\section*{Ewald stress tensor and virial identity}

\subsection*{Conventions and result}

A cell of volume $V$ holds point charges $q_i$ at distinct positions $\mathbf r_i$. It is repeated over a Bravais lattice of vectors $\mathbf R$, with reciprocal vectors $\mathbf G$. A uniform background cancels the net charge $Q=\sum_i q_i$. The macroscopic electric field is zero, with or without strain. Units are Gaussian; for SI, divide every product of two charges by $4\pi\varepsilon_0$. Greek indices are Cartesian. Write
\begin{equation}
\mathbf r=\mathbf r_i-\mathbf r_j+\mathbf R,\qquad
S(\mathbf G)=\sum_j q_j e^{-i\mathbf G\cdot\mathbf r_j}.
\end{equation}
A prime on a sum over $i,j,\mathbf R$ omits the terms with $\mathbf r=0$. For a splitting parameter $\alpha>0$ the Ewald energy per cell is
\begin{equation}\label{eq:E}
E=\frac12{\sum_{ij\mathbf R}}'q_iq_j\,\phi(r)+\sum_{\mathbf G\ne0}E(\mathbf G)
-\frac{\alpha}{\sqrt\pi}\sum_i q_i^2-\frac{\pi Q^2}{2V\alpha^2},
\end{equation}
\begin{equation}\label{eq:terms}
\phi(r)=\frac{\operatorname{erfc}(\alpha r)}{r},\qquad
E(\mathbf G)=\frac{2\pi}{V}\,|S(\mathbf G)|^2\,\frac{e^{-G^2/4\alpha^2}}{G^2}.
\end{equation}

A homogeneous strain maps every position $\mathbf x$ to $(1+\epsilon)\mathbf x$. Define $W_{\mu\nu}=\partial E/\partial\epsilon_{\mu\nu}$ at $\epsilon=0$. The stress is $\sigma_{\mu\nu}=W_{\mu\nu}/V$, positive in tension, and the pressure is $P=-\frac13\operatorname{tr}\sigma$. The result to be derived is
\begin{equation}\label{eq:W}
\begin{aligned}
W_{\mu\nu}={}&\frac12{\sum_{ij\mathbf R}}'q_iq_j\,\phi'(r)\,\frac{r_\mu r_\nu}{r}\\
&-\sum_{\mathbf G\ne0}E(\mathbf G)\left[\delta_{\mu\nu}-\frac{2G_\mu G_\nu}{G^2}\left(1+\frac{G^2}{4\alpha^2}\right)\right]
+\delta_{\mu\nu}\frac{\pi Q^2}{2V\alpha^2},
\end{aligned}
\end{equation}
where
\begin{equation}\label{eq:dphi}
r\phi'(r)=-\phi(r)-\frac{2\alpha}{\sqrt\pi}\,e^{-\alpha^2r^2},
\end{equation}
together with the virial identity
\begin{equation}\label{eq:virial}
\operatorname{tr}W=-E,\qquad P=\frac{E}{3V}.
\end{equation}

Both routes use the normalised Gaussian $g_t(r)=(4\pi t)^{-3/2}e^{-r^2/4t}$, whose Fourier transform is $e^{-tk^2}$. Poisson's summation formula, taken at $\mathbf r_i-\mathbf r_j$ and weighted with $q_iq_j$, gives
\begin{equation}\label{eq:poisson}
\frac1V\sum_{\mathbf G}|S(\mathbf G)|^2e^{-tG^2}=\sum_{ij\mathbf R}q_iq_j\,g_t(r).
\end{equation}
Here $\mathbf G=0$ and $\mathbf r=0$ are included, and $S(0)=Q$. Differentiating Poisson's formula twice before weighting shows that a factor $G_\mu G_\nu$ on the left corresponds to $-\partial_\mu\partial_\nu$ acting on $g_t$ on the right.

\subsection*{Route 1: differentiate the energy}

\paragraph{Independence of $\alpha$.}
Differentiate \eqref{eq:E} with respect to $\alpha$. The self term supplies the missing $\mathbf r=0$ terms and the background term supplies $\mathbf G=0$:
\begin{equation}\label{eq:dalpha}
\frac{\partial E}{\partial\alpha}
=-\frac1{\sqrt\pi}\sum_{ij\mathbf R}q_iq_j\,e^{-\alpha^2r^2}
+\frac{\pi}{V\alpha^3}\sum_{\mathbf G}|S|^2e^{-G^2/4\alpha^2}=0.
\end{equation}
The last step is \eqref{eq:poisson} at $t=1/4\alpha^2$. Hence $\alpha$ may be held fixed while the cell is strained.

\paragraph{Kinematics.}
The products $\mathbf G\cdot\mathbf R$ are multiples of $2\pi$ at every strain, so $\mathbf G\to(1+\epsilon)^{-\mathsf T}\mathbf G$. The phases $\mathbf G\cdot\mathbf r_j$, and with them $S$, do not change. The volume becomes $V\det(1+\epsilon)$. Treating the nine components of $\epsilon$ as independent, at $\epsilon=0$,
\begin{equation}
\frac{\partial r}{\partial\epsilon_{\mu\nu}}=\frac{r_\mu r_\nu}{r},\qquad
\frac{\partial G^2}{\partial\epsilon_{\mu\nu}}=-2G_\mu G_\nu,\qquad
\frac{\partial V}{\partial\epsilon_{\mu\nu}}=V\delta_{\mu\nu}.
\end{equation}
Both sums in \eqref{eq:E} and their derivatives have Gaussian tails, uniformly for small strain. They may be differentiated term by term.

\paragraph{The four terms.}
A real-space term depends on the strain through $r$. The chain rule gives $\frac12q_iq_j\phi'(r)r_\mu r_\nu/r$, the first sum in \eqref{eq:W}.

A reciprocal term depends on the strain through $V$ and $G^2$. From \eqref{eq:terms},
\begin{equation}
\frac{\partial E(\mathbf G)}{\partial V}=-\frac{E(\mathbf G)}{V},\qquad
\frac{\partial E(\mathbf G)}{\partial G^2}=-E(\mathbf G)\left(\frac1{G^2}+\frac1{4\alpha^2}\right).
\end{equation}
Therefore
\begin{equation}
\frac{\partial E(\mathbf G)}{\partial\epsilon_{\mu\nu}}
=E(\mathbf G)\left[-\delta_{\mu\nu}+2G_\mu G_\nu\left(\frac1{G^2}+\frac1{4\alpha^2}\right)\right],
\end{equation}
which is the summand of the second sum.

The self term $E_{\rm s}=-\alpha\sum_iq_i^2/\sqrt\pi$ does not depend on the strain. The background term $E_0=-\pi Q^2/(2\alpha^2V)$ varies as $1/V$ and contributes $-E_0\delta_{\mu\nu}$. This completes \eqref{eq:W}. The tensor is symmetric, so an infinitesimal rotation costs no energy.

\paragraph{Trace.}
Contract each contribution, using \eqref{eq:dphi} for the first:
\begin{equation}
\begin{aligned}
r\phi'&=(\alpha\partial_\alpha-1)\,\phi, &\qquad
E(\mathbf G)\left(\frac{G^2}{2\alpha^2}-1\right)&=(\alpha\partial_\alpha-1)\,E(\mathbf G),\\
0&=(\alpha\partial_\alpha-1)\,E_{\rm s}, &
-3E_0&=(\alpha\partial_\alpha-1)\,E_0.
\end{aligned}
\end{equation}
The sum is $\operatorname{tr}W=\alpha\,\partial E/\partial\alpha-E$. With \eqref{eq:dalpha} this is \eqref{eq:virial}.

\subsection*{Route 2: average the Maxwell stress}

\paragraph{Field of smeared charges.}
Keep the lattice fixed. Replace each point charge by the cloud $q_i\,g_{\eta/2}(|\mathbf x-\mathbf r_i|)$ with $\eta>0$. The electric field $\mathbf F$ is curl-free and obeys Gauss's law, so its Fourier coefficients are
\begin{equation}
\mathbf F_{\mathbf G}=-\frac{4\pi i\,\mathbf G}{VG^2}\,S(\mathbf G)\,e^{-\eta G^2/2}\quad(\mathbf G\neq0),\qquad \mathbf F_0=0.
\end{equation}
The Maxwell tensor is
\begin{equation}
T_{\mu\nu}=\frac1{4\pi}\left(F_\mu F_\nu-\frac12\delta_{\mu\nu}F^2\right).
\end{equation}
Its divergence is the force density, so it counts tension as positive. Its trace is $-F^2/8\pi$, minus the energy density. Parseval's theorem gives the cell integral $M_{\mu\nu}$ of $T_{\mu\nu}$ and the field energy $U$:
\begin{equation}\label{eq:M}
\begin{aligned}
M_{\mu\nu}&=\frac{2\pi}{V}\sum_{\mathbf G\ne0}|S|^2e^{-\eta G^2}\left(\frac{2G_\mu G_\nu}{G^4}-\frac{\delta_{\mu\nu}}{G^2}\right),\\
U&=\frac{2\pi}{V}\sum_{\mathbf G\ne0}|S|^2\,\frac{e^{-\eta G^2}}{G^2}=-\operatorname{tr}M.
\end{aligned}
\end{equation}

\paragraph{Self-fields.}
Taken in isolation, the clouds of one cell have the energy
\begin{equation}
U_{\rm s}=\sum_i\frac{q_i^2}{\pi}\int_0^\infty e^{-\eta k^2}\,dk=\frac{\sum_iq_i^2}{2\sqrt{\pi\eta}}.
\end{equation}
Each is spherical, so the sum of their integrated Maxwell tensors is isotropic. Its trace is $-U_{\rm s}$, so it equals $-\delta_{\mu\nu}U_{\rm s}/3$. Remove these self-field parts and define
\begin{equation}\label{eq:limit}
\widetilde W_{\mu\nu}=\lim_{\eta\to0}\left(M_{\mu\nu}+\tfrac13\delta_{\mu\nu}U_{\rm s}\right),\qquad
\widetilde E=\lim_{\eta\to0}\,(U-U_{\rm s}).
\end{equation}
If the limits exist, $\operatorname{tr}\widetilde W=-\widetilde E$ by \eqref{eq:M}. It remains to evaluate them.

\paragraph{Splitting.}
Use
\begin{equation}
\frac{e^{-\eta G^2}}{G^2}=\int_\eta^\infty e^{-tG^2}dt,\qquad
\frac{e^{-\eta G^2}}{G^4}=\int_\eta^\infty(t-\eta)\,e^{-tG^2}dt
\end{equation}
to write
\begin{equation}
M_{\mu\nu}=\frac{2\pi}{V}\sum_{\mathbf G\ne0}|S|^2\int_\eta^\infty\left[2(t-\eta)G_\mu G_\nu-\delta_{\mu\nu}\right]e^{-tG^2}dt.
\end{equation}
Cut the integral at $\tau=1/4\alpha^2$, with $\eta<\tau$. The part $t>\tau$ is
\begin{equation}
\sum_{\mathbf G\ne0}E(\mathbf G)\left[\frac{2G_\mu G_\nu}{G^2}\left(1+(\tau-\eta)G^2\right)-\delta_{\mu\nu}\right].
\end{equation}
As $\eta\to0$ it becomes the reciprocal sum in \eqref{eq:W}.

In the part $t<\tau$, add and subtract the term $\mathbf G=0$. The subtraction leaves $2\pi Q^2(\tau-\eta)\delta_{\mu\nu}/V$, which tends to the last term of \eqref{eq:W}. Transform the completed sum with \eqref{eq:poisson} and
\begin{equation}
-\partial_\mu\partial_\nu g_t=\left(\frac{\delta_{\mu\nu}}{2t}-\frac{r_\mu r_\nu}{4t^2}\right)g_t.
\end{equation}
It becomes
\begin{equation}\label{eq:short}
-2\pi\sum_{ij\mathbf R}q_iq_j\int_\eta^\tau\left[\frac{\eta}{t}\,\delta_{\mu\nu}+\frac{t-\eta}{2t^2}\,r_\mu r_\nu\right]g_t(r)\,dt.
\end{equation}

\paragraph{Point limit.}
The terms of \eqref{eq:short} with $\mathbf r=0$ integrate to
\begin{equation}
-\delta_{\mu\nu}\frac{\sum_iq_i^2}{6\sqrt\pi}\left(\eta^{-1/2}-\eta\,\tau^{-3/2}\right).
\end{equation}
The first piece cancels $\delta_{\mu\nu}U_{\rm s}/3$ in \eqref{eq:limit}. The second vanishes with $\eta$.

For $\mathbf r\ne0$ the bracket in \eqref{eq:short} is bounded by $1+r^2/2t$, and $g_t(r)$ falls faster than any power of $t$ as $t\to0$. Dominated convergence allows $\eta=0$, and each term becomes $-\pi q_iq_jr_\mu r_\nu\int_0^\tau g_t\,dt/t$. The substitution $u=r/2\sqrt t$, followed by differentiation in $r$, gives
\begin{equation}\label{eq:phiint}
4\pi\int_0^\tau g_t(r)\,dt=\phi(r),\qquad
-2\pi r\int_0^\tau g_t(r)\,\frac{dt}{t}=\phi'(r).
\end{equation}
Each term is thus $\frac12q_iq_j\phi'(r)r_\mu r_\nu/r$, and $\widetilde W_{\mu\nu}$ equals the right side of \eqref{eq:W}.

\paragraph{Energy.}
Apply the same cut to $U$. The part $t>\tau$ is $\sum_{\mathbf G\ne0}E(\mathbf G)$. The subtracted $\mathbf G=0$ term is $-2\pi Q^2(\tau-\eta)/V$, which tends to $-\pi Q^2/(2\alpha^2V)$. By \eqref{eq:phiint} the terms with $\mathbf r\ne0$ tend to the real-space sum in \eqref{eq:E}. The terms with $\mathbf r=0$ give
\begin{equation}
\frac{\sum_iq_i^2}{2\sqrt\pi}\left(\eta^{-1/2}-\tau^{-1/2}\right)=U_{\rm s}-\frac{\alpha}{\sqrt\pi}\sum_iq_i^2.
\end{equation}
Hence $\widetilde E=E$, and \eqref{eq:virial} follows. The definitions \eqref{eq:limit} contain no $\alpha$, so neither $\widetilde W$ nor $\widetilde E$ depends on it.

\subsection*{What each route assumes}

\paragraph{Both.}
The charges are static points with a $1/r$ interaction, periodic in three dimensions. The background is uniform and the macroscopic field is zero. The energy and stress are the electrostatic ones. Neither route requires the forces on the charges to vanish.

\paragraph{First route.}
The energy \eqref{eq:E} is taken as given, and stress is defined as its strain derivative. Charges and fractional coordinates stay fixed. The background deforms with the cell and keeps its total charge $-Q$. No field and no smearing are introduced. The virial identity comes from $\partial E/\partial\alpha=0$.

\paragraph{Second route.}
Stress is defined as the cell average of the Maxwell tensor, less the self-field stress of isolated charges. A point charge is the limit of a spherical Gaussian cloud. No deformation is made, and \eqref{eq:E} is derived along the way. The virial identity comes from the pointwise relation $\operatorname{tr}T=-F^2/8\pi$.

The equality $\widetilde W=W$ proves that the two definitions of stress agree under these premises.

\subsection*{Example: the Bain path of a point-ion metal}

Place one ion of charge $q=Ze$ in each primitive cell of a body-centred tetragonal lattice with edges $a,a,c$. Then $V=a^2c/2$, $Q=q$ and $|S|^2=q^2$. The ratio $\gamma=c/a$ is $1$ for bcc and $\sqrt{2}$ for fcc. The Bain path varies $\gamma$ at fixed $V$, so
\begin{equation}
d\epsilon_{zz}=\tfrac23\,d\ln\gamma,\qquad d\epsilon_{xx}=d\epsilon_{yy}=-\tfrac13\,d\ln\gamma.
\end{equation}
Tetragonal symmetry makes $W$ diagonal with $W_{xx}=W_{yy}$. Together with \eqref{eq:virial},
\begin{equation}
\frac{dE}{d\ln\gamma}=\frac23\,(W_{zz}-W_{xx}),\qquad
W_{zz}=-\frac E3+\frac{dE}{d\ln\gamma},\qquad
W_{xx}=-\frac E3-\frac12\frac{dE}{d\ln\gamma}.
\end{equation}
The energy is stationary where the stress is isotropic. By cubic symmetry this holds at bcc and at fcc. The curvature at a stationary point is measured by the shear modulus
\begin{equation}
C'=\frac1{2V}\frac{d(W_{zz}-W_{xx})}{d\ln\gamma}=\frac3{4V}\frac{d^2E}{d(\ln\gamma)^2}.
\end{equation}

Define $r_s$ by $V=4\pi r_s^3/3$. In units of $q^2/r_s$, $E$ and $W$ are functions of $\gamma$. Evaluate \eqref{eq:E} and \eqref{eq:W} with $\alpha a=2.1$ over the vectors
\begin{equation}
\mathbf R=\tfrac12(n_1a,\,n_2a,\,n_3c),\qquad
\mathbf G=2\pi\left(\frac{m_1}{a},\frac{m_2}{a},\frac{m_3}{c}\right).
\end{equation}
The integers $n_k$ have equal parity and $|n_k|\le3$. The sum $m_1+m_2+m_3$ is even, with $|m_1|,|m_2|\le2$ and $|m_3|\le3$. A further root of $W_{zz}=W_{xx}$ lies between the cubic points, at $\gamma_m=1.208$.

\begin{center}
\begin{tabular}{lccc}
\hline
$\gamma$ & $r_sE/q^2$ & $r_sW_{xx}/q^2$ & $r_sW_{zz}/q^2$\\
\hline
$1$ (bcc) & $-0.895929$ & $0.298643$ & $0.298643$\\
$1.1$ & $-0.895847$ & $0.298045$ & $0.299756$\\
$\gamma_m$ & $-0.895785$ & $0.298595$ & $0.298595$\\
$1.3$ & $-0.895820$ & $0.299018$ & $0.297784$\\
$1.414$ (fcc) & $-0.895874$ & $0.298625$ & $0.298625$\\
\hline
\end{tabular}
\end{center}

Every row satisfies $\operatorname{tr}W=-E$. Since $E<0$, the electrostatic pressure is negative.

For a model wiring metal take an assumed ionic charge $Z=3$ and an assumed volume per ion $V=16$~\AA$^3$. Then $r_s=1.56$~\AA\ and $q^2/r_s=82.9$~eV. At the bcc point the model has $E=-74.3$~eV per ion and $P=-248$~GPa. Its shear modulus, from central differences with a relative step of $0.0005$ in $\gamma$, is $C'=20.3$~GPa at bcc and $17.2$~GPa at fcc, so both are local minima along the path. At $\gamma_m$ it is $-9.46$~GPa, so this point is a maximum. The maximum lies $11.9$~meV per ion above bcc, and fcc lies $4.61$~meV per ion above bcc.

How does the energy vary between the three points of isotropic stress? The plot shows $E-E_{\rm bcc}$ along the Bain path for $Z=3$ at fixed $V=16$~\AA$^3$; its slope has the sign of $W_{zz}-W_{xx}$ and vanishes at bcc, $\gamma_m$ and fcc. The two cubic wells are separated by a barrier of 11.9 meV per ion from the bcc side and 7.33 meV from the fcc side, tiny compared with $|E|=74.3$~eV.

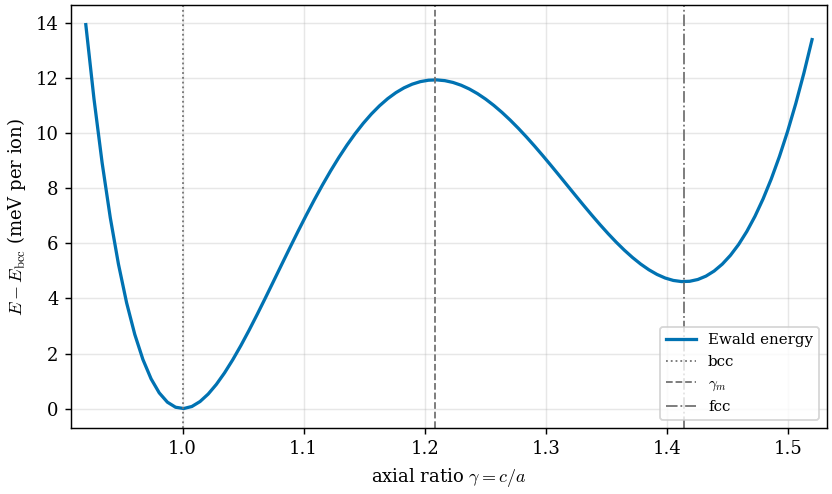

